Reading the trimethylindium fraction of a nitrogen stream from its speed of sound

PROBLEM

A stream of nitrogen, N₂ (the carrier, index 0), holds trimethylindium, In(CH₃)₃ (the precursor, index 1), at a mole fraction x = 0.2 percent. The gas fills an acoustic sensor: a tube of fixed length L = 50 mm between two rigid end walls, kept at T = 320 K. The sensor reports the frequency f of the lowest standing wave along the tube. The molecular masses are m₀ = 28.014 amu and m₁ = 159.92 amu.

Throughout, C is a molar heat capacity at constant pressure and R = 8.314 J/(mol K) is the gas constant. Take the assumed values C₀ = 3.5 R and C₁ = 15 R, both independent of temperature. They define a model of the two gases, and the numerical results below belong to that model.

Use three premises.

1. The gas is an ideal mixture of single molecules that neither react nor condense.
2. The wave is plane, of small amplitude and free of friction, and the mean flow velocity in the tube is taken as zero.
3. Compression is adiabatic and reversible at fixed composition. Every degree of freedom counted in C₀ and C₁ follows the oscillating temperature without delay.

(a) Find the sound speed c₀ and the frequency f₀ for the pure carrier.

(b) Derive the fractional change of the sound speed to first order in x at fixed temperature. Evaluate it, together with the frequency shift.

(c) Find the second-order term, and compare both approximations with the unexpanded formula.

(d) In a second run at the same temperature the frequency lies 20 Hz below f₀, and the nitrogen flow is ṅ₀ = 10⁻⁴ mol/s. Find the mole fraction and the precursor flow.

(e) Return to x = 0.2 percent. Find the error of the inferred fraction if the gas is 0.1 K warmer than it was when f₀ was recorded. What temperature offset gives a relative error of 1 percent? Separately, find the error if the precursor's heat capacity is 10 percent larger than the value used to evaluate the reading.

SOLUTION

At each line marked "Predict", write down your answer before reading on.

Step 1. The sound speed of an ideal gas

Let z be the coordinate along the tube, t the time, p the pressure, ρ the mass density and u the gas velocity. A prime marks the small departure of a quantity from its mean. To first order in the wave amplitude, conservation of mass and Newton's second law read

∂ρ′/∂t + ρ ∂u/∂z = 0,
ρ ∂u/∂t + ∂p′/∂z = 0.

By premise 3, p′ = c²ρ′, where c² stands for dp/dρ at constant entropy. Differentiate the second equation with respect to t and eliminate ρ′ with the first:

∂²u/∂t² = c² ∂²u/∂z².

This is a wave equation with speed c.

Predict: if the mean pressure is doubled at fixed temperature and composition, does c rise, fall or stay the same?

One mole of ideal gas occupies a volume V with pV = RT, and its heat capacity at constant volume is C − R. For an adiabatic change the first law gives (C − R) dT = −p dV. The gas law gives p dV + V dp = R dT. Eliminating dT,

dp/p = −γ dV/V, with γ = C/(C − R).

With molar mass M the density is ρ = M/V, so dρ/ρ = −dV/V and dp/dρ = γp/ρ. Since p/ρ = RT/M,

c² = γRT/M.   (1)

The speed stays the same: doubling the pressure doubles the density, and their ratio is unchanged.

Step 2. From speed to frequency

The velocity u vanishes at both end walls. The lowest standing wave that satisfies this is proportional to sin(πz/L) cos(2πft), and inserting it in the wave equation gives

f = c/(2L).   (2)

Multiplying the molecular masses by the Avogadro constant gives M₀ = 28.014 g/mol and M₁ = 159.92 g/mol. The carrier has γ₀ = C₀/(C₀ − R) = 1.40. Equations (1) and (2) give

c₀ = √[1.40 × 8.314 J/(mol K) × 320 K / (0.028014 kg/mol)] = 364.6 m/s,

f₀ = (364.6 m/s)/(0.100 m) = 3646 Hz.

This answers (a). At fixed L, equation (2) also makes the fractional shifts of speed and frequency equal. We denote both by δ:

δ = (c − c₀)/c₀ = (f − f₀)/f₀.

A negative δ means that the mixture carries sound more slowly than the pure carrier.

Step 3. The properties of the mixture

Predict: which of M, C and γ are averages weighted by mole fraction?

The mass of a mixture is the sum of the masses of its components. In an ideal mixture the enthalpies add as well, and so do their temperature derivatives. Hence

M = (1 − x)M₀ + xM₁,
C = (1 − x)C₀ + xC₁.

The ratio γ has different weights. With γ₁ = C₁/(C₁ − R), the definition γ = C/(C − R) becomes

γ = [(1 − x)(C₀ − R)γ₀ + x(C₁ − R)γ₁] / [(1 − x)(C₀ − R) + x(C₁ − R)].

Each component counts in proportion to its share of the heat capacity at constant volume. To first order,

γ − γ₀ = x(γ₁ − γ₀)(C₁ − R)/(C₀ − R).

Averaging γ by mole fraction would lose the factor (C₁ − R)/(C₀ − R), which here is 5.60.

Now introduce two dimensionless contrasts between precursor and carrier:

a = M₁/M₀ − 1,   b = C₁/C₀ − 1.

Then M = M₀(1 + ax) and C = C₀(1 + bx).

Predict: write C − R as (C₀ − R) times a bracket. What multiplies x inside the bracket?

We have C − R = (C₀ − R) + C₀bx, and C₀ = γ₀(C₀ − R). Therefore C − R = (C₀ − R)(1 + γ₀bx), and the coefficient is γ₀b. It follows that γ/γ₀ = (1 + bx)/(1 + γ₀bx). Divide equation (1) for the mixture by equation (1) for the carrier at the same temperature:

(c/c₀)² = (1 + bx)/[(1 + ax)(1 + γ₀bx)].   (3)

No expansion in x has been made, so (3) holds for any mole fraction at which the three premises hold.

Step 4. The small-concentration response

Predict: the precursor is heavier than the carrier and, in this model, has the larger heat capacity. Do the two effects on c add or oppose each other?

Take the logarithm of (3):

ln(1 + δ) = ½[ln(1 + bx) − ln(1 + ax) − ln(1 + γ₀bx)].   (4)

The series ln(1 + y) = y − y²/2 + … converges for |y| < 1. The largest of ax, bx and γ₀bx is here ax = 0.00942, so all three logarithms on the right can be expanded. To first order,

δ = (x/2)(b − a − γ₀b) = −(x/2)[a + (γ₀ − 1)b].

Restoring the meaning of a and b gives the response formula:

δ = −(x/2)[(M₁/M₀ − 1) + (γ₀ − 1)(C₁/C₀ − 1)].   (5)

We abbreviate it as δ = −Sx, with the sensitivity S = ½[a + (γ₀ − 1)b].

Since γ₀ > 1 and both contrasts are positive, the effects add. The heavier molecules raise the density at given p and T. The larger heat capacity reduces the temperature rise in a given compression, and with it the pressure rise: γ = 1 + R/(C − R) falls as C grows. Both changes lower c.

The numbers are

a = (159.92 g/mol)/(28.014 g/mol) − 1 = 4.709,
b = (124.72 J/(mol K))/(29.101 J/(mol K)) − 1 = 3.286,
(γ₀ − 1)b = 1.314,
S = ½(4.709 + 1.314) = 3.011.

At x = 0.2 percent the answer to (b) is

δ = −Sx = −0.602 percent,
c − c₀ = c₀δ = −2.20 m/s,
f − f₀ = f₀δ = −22.0 Hz.

Predict: the mass term is the larger of the two. If you evaluated this shift with the mass term alone, would you infer too much precursor or too little?

Too much. You would divide −δ by a/2, which is smaller than S, and obtain 2S/a times the true fraction. The overestimate would be 27.9 percent.

Step 5. The size of the next term

Predict: does the straight line δ = −Sx overstate or understate the drop in frequency?

Keep the quadratic terms in (4):

ln(1 + δ) = −Sx + (x²/4)[a² + (γ₀² − 1)b²] + …

Call the right side w. Then δ = exp(w) − 1 = w + w²/2 + …, and w²/2 contributes a further S²x²/2. Thus

δ = −Sx + Qx² + …,   Q = S²/2 + [a² + (γ₀² − 1)b²]/4.   (6)

No term of Q is negative, because γ₀ > 1. At small x the straight line therefore overstates the drop. Here Q = 12.67, and the three forms give these frequency shifts:

First order, equation (5): -21.962 Hz
Second order, equation (6): -21.777 Hz
Unexpanded, equation (3): -21.779 Hz

The quadratic term relative to the linear one has the magnitude Qx/S = 0.84 percent. At the stated concentration the first-order shift differs from the unexpanded one by 0.84 percent. This answers (c).

Compared with the unexpanded formula (3), the first-order line overstates the drop in frequency and the second-order curve understates it, by a smaller amount. The plot shows the three shifts f − f₀ against x for the model gases at T = 320 K and L = 50 mm. At the stated x = 0.2 percent they can hardly be told apart, but at a few percent the straight line departs clearly from the unexpanded curve.

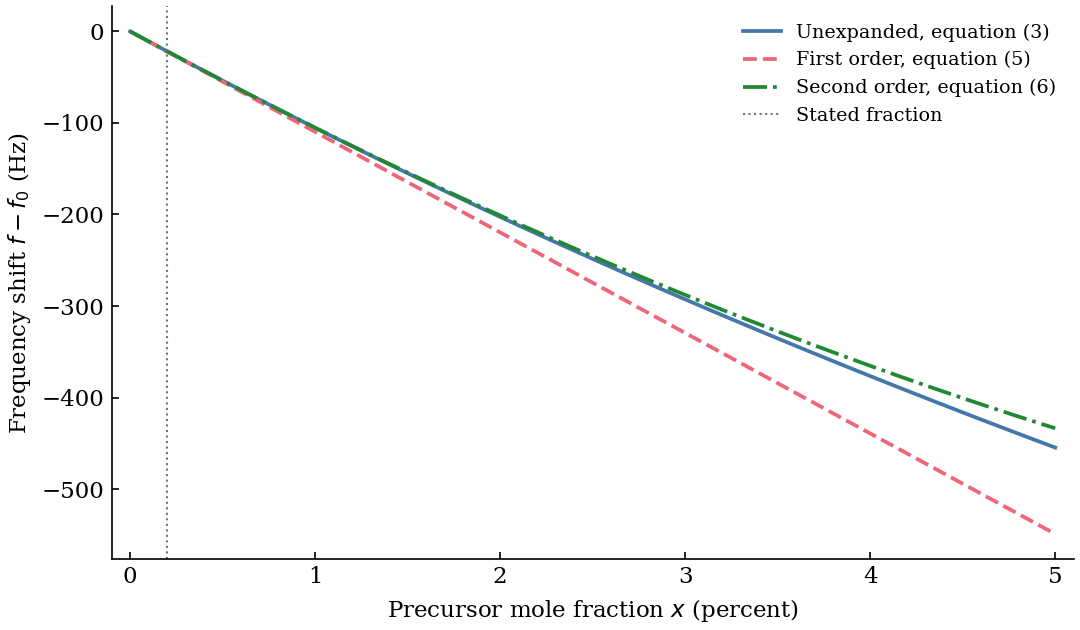

Step 6. From a reading to a precursor flow

Call the mole fraction of the second run x₂. The linear formula gives

x₂ ≈ (f₀ − f)/(S f₀) = (20 Hz)/(3.011 × 3646 Hz) = 0.1821 percent.

Predict: will the unexpanded formula give a larger or a smaller fraction?

Set r = (f/f₀)² = (c/c₀)² and clear the denominator of (3):

r(1 + ax₂)(1 + γ₀bx₂) = 1 + bx₂.

Collecting powers of x₂ gives a quadratic equation,

A x₂² + B x₂ − (1 − r) = 0,

with A = rγ₀ab and B = r(a + γ₀b) − b. Since A > 0 and r < 1, the product of the roots, −(1 − r)/A, is negative. One root is therefore negative and is discarded. The positive root is

x₂ = 2(1 − r)/[B + √(B² + 4(1 − r)A)].   (7)

The reading gives 1 − r = 0.01094, A = 21.42 and B = 5.921, so x₂ = 0.1835 percent. This is larger than the linear estimate, as Step 5 implies: the straight line assigns too large a drop to each mole fraction, so it accounts for a given drop with too little precursor.

A stream of this composition with molar flows ṅ₀ and ṅ₁ has x₂ = ṅ₁/(ṅ₀ + ṅ₁). The answer to (d) is completed by

ṅ₁ = ṅ₀x₂/(1 − x₂) = 1.84 × 10⁻⁷ mol/s.

Step 7. Two errors of evaluation

Predict: does an unnoticed warming look like more precursor or less?

By (1), warming the gas from T to T + ΔT multiplies the right side of (3) by 1 + ΔT/T. To first order in both x and ΔT/T,

δ = −Sx + ΔT/(2T).

An evaluation that ignores the warming reports −δ/S, which differs from x by

Δx = −ΔT/(2ST).   (8)

Warming raises the frequency and so looks like less precursor. With the given offset,

Δx = −(0.1 K)/(2 × 3.011 × 320 K) = −5.19 × 10⁻⁵,

which is a relative error Δx/x = −2.6 percent. Its magnitude exceeds the linearisation error of Step 5. Solving (8) for the offset gives |ΔT| = 2STx |Δx/x|, so a relative error of 1 percent is reached at |ΔT| = 0.039 K.

Predict: if C₁ is 10 percent larger than supposed, is the inferred fraction wrong by as much?

Replace C₁ by C₁(1 + ε). The mass term of S is unchanged, and the sensitivity grows by

ΔS = (γ₀ − 1)εC₁/(2C₀).

The sensor then shows δ = −(S + ΔS)x, while the evaluation still divides by S. Hence

Δx/x = ΔS/S = (γ₀ − 1)εC₁/(2SC₀).   (9)

For ε = 10 percent, ΔS = 0.0857 and the inferred fraction is too high by 2.8 percent. This is less than ε.

Equations (8) and (9) answer (e), and they depend differently on concentration. To first order, a wrong heat capacity changes every inferred fraction by the same percentage. A temperature offset shifts every inferred fraction by the same amount, so its relative effect doubles when x is halved.